# How good must a majority voter be? A counting model

Three processors compute the same output bit, and a CMOS majority gate forms

$$Y = AB + BC + CA .$$

If two inputs equal $x$, then $Y=x$, whatever the third input is. Triple modular redundancy (TMR) therefore corrects one wrong module. The voter, however, is a single element in series with the modules. Counting equally likely states shows how reliable it must be.

## Premises

Reliability means the probability of correct operation at one specified clock edge.

- Each processor, called a module, has $m$ equally likely states. One is faulty and gives the wrong bit; the others give the correct bit. Thus $R=(m-1)/m$.
- The voter has $n\ge 2$ equally likely states, one of them faulty. Thus $R_v=(n-1)/n$.
- All joint states of the three modules and the voter are equally likely, so their faults are independent.
- A faulty voter counts as a system failure, whatever bit it shows.

TMR is called useful if its reliability $R_{\text{sys}}$ exceeds the reliability $R$ of one module without a voter.

## The smallest case at the threshold

Take $m=4$ and $n=9$, so that $R=3/4$ and $R_v=8/9$. Both fractions are in lowest terms, so no smaller numbers of equally likely states can give them.

The three modules have $4^3$ = 64 joint states. The majority is correct in two cases:

- all three modules work: $3^3$ = 27 states;
- exactly one is faulty: $3\cdot 3^2$ = 27 states.

Together these are 54 states. Each combines with 8 working voter states, which gives 432 good configurations out of 576. Hence

$$R_{\text{sys}}=\frac{8}{9}\cdot\frac{27}{32}=\frac{3}{4}=R .$$

The result is a tie: the voter's faults cancel the whole gain from redundancy. With $n=10$ the system reliability becomes 0.7594, above the module's 0.7500. With $n=8$ it is 0.7383, below it.

## Closed form for any number of states

For general $m$, the number of module states with a correct majority is

$$(m-1)^3+3(m-1)^2=(m-1)^2(m+2).$$

Dividing by $m^3$, multiplying by $R_v$ and comparing with $R$ gives, for $m\ge2$,

$$\frac{R_{\text{sys}}}{R}=\left(1-\frac1n\right)\left(1+\frac{m-2}{m^2}\right).$$

For $m=2$ the second factor is 1, so TMR is not useful with any $n$. For $m\ge3$, the ratio exceeds 1 when

$$\frac{m-2}{m^2}>\frac{1}{n-1},\qquad\text{that is,}\qquad n-1>\frac{m^2}{m-2}.$$

Since $m^2=8(m-2)+(m-4)^2$, this condition becomes

$$\boxed{\,n>9+\frac{(m-4)^2}{m-2}\,}$$

The last term is never negative for $m\ge3$, and it vanishes at $m=4$. A useful voter therefore needs $n>9$, which means $R_v>8/9$. The module that demands least of the voter has $R=3/4$.

The table gives the bound on $n$ and the system reliability for a voter with $n=10$, or $R_v=9/10$.

| $m$ | $R$ | $n$ must exceed | $R_{\text{sys}}$ at $n=10$ | TMR useful at $n=10$? |
|---|---|---|---|---|
| 3 | 0.6667 | 10.0 | 0.6667 | no, tie |
| 4 | 0.7500 | 9.00 | 0.7594 | yes |
| 5 | 0.8000 | 9.33 | 0.8064 | yes |
| 6 | 0.8333 | 10.0 | 0.8333 | no, tie |

## Comparison with the general statement

Now let $R$ and $R_v$ be any probabilities, with $0<R\le1$, and keep the faults independent. Two or three working modules give the majority reliability

$$3R^2(1-R)+R^3=3R^2-2R^3 .$$

The series voter multiplies this by $R_v$. Completing the square gives

$$\frac{R_{\text{sys}}}{R}=R_v(3R-2R^2)=R_v\left[\frac98-2\left(R-\frac34\right)^2\right].$$

The bracket has its maximum $9/8$ at $R=3/4$. If $R_v\le8/9$, the ratio cannot exceed 1. If $R_v>8/9$, it exceeds 1 at $R=3/4$. So some module reliability makes TMR useful if and only if $R_v>8/9$. The counting model gives the same threshold because its case $m=4$ lies at the maximum.

For a given voter above the threshold, the useful range is

$$\left|R-\frac34\right|<\sqrt{\frac12\left(\frac98-\frac1{R_v}\right)} .$$

At $R_v=9/10$ the right-hand side is $1/12$, so $2/3<R<5/6$. These endpoints are the two ties in the table, and the cases $m=4$ and $m=5$ lie between them.

## What this means for a voter specification

The value $8/9$ is the threshold for the most favourable module. For a specified $R$ between $1/2$ and 1, the requirement is

$$R_v>\frac{1}{3R-2R^2}.$$

This bound is greater than $R$, because

$$1-(3R^2-2R^3)=(1-R)^2(1+2R)>0 .$$

The voter must therefore be more reliable than the module it protects.

Compared with the module reliability $R$, the plotted voter bound $1/(3R-2R^2)$ is higher everywhere between $R=1/2$ and $R=1$, and the two curves meet only at $R=1$. The bound touches its lowest value, $8/9$, at $R=3/4$ and rises to 1 at both ends of the range.

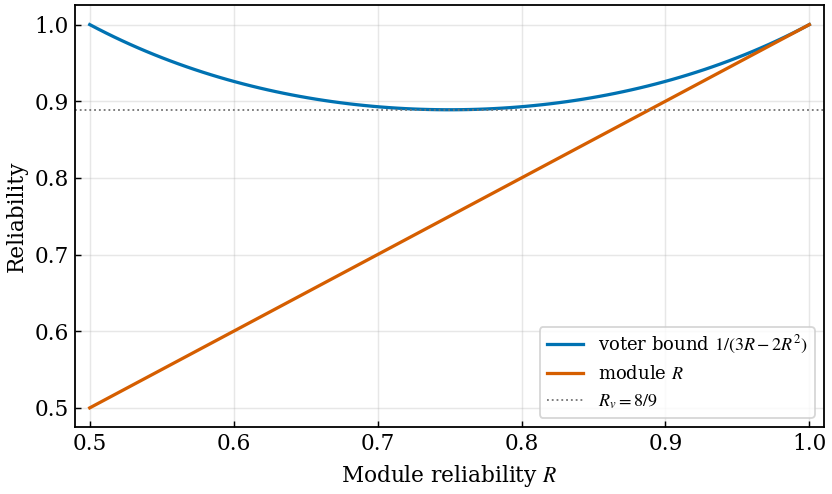

For an assumed module reliability of 0.99, the voter reliability must exceed 0.99030. A voter with $R_v=9/10$ would give a system reliability of 0.8997, lower than that of one module. To specify the voter, insert the actual module reliability in the bound.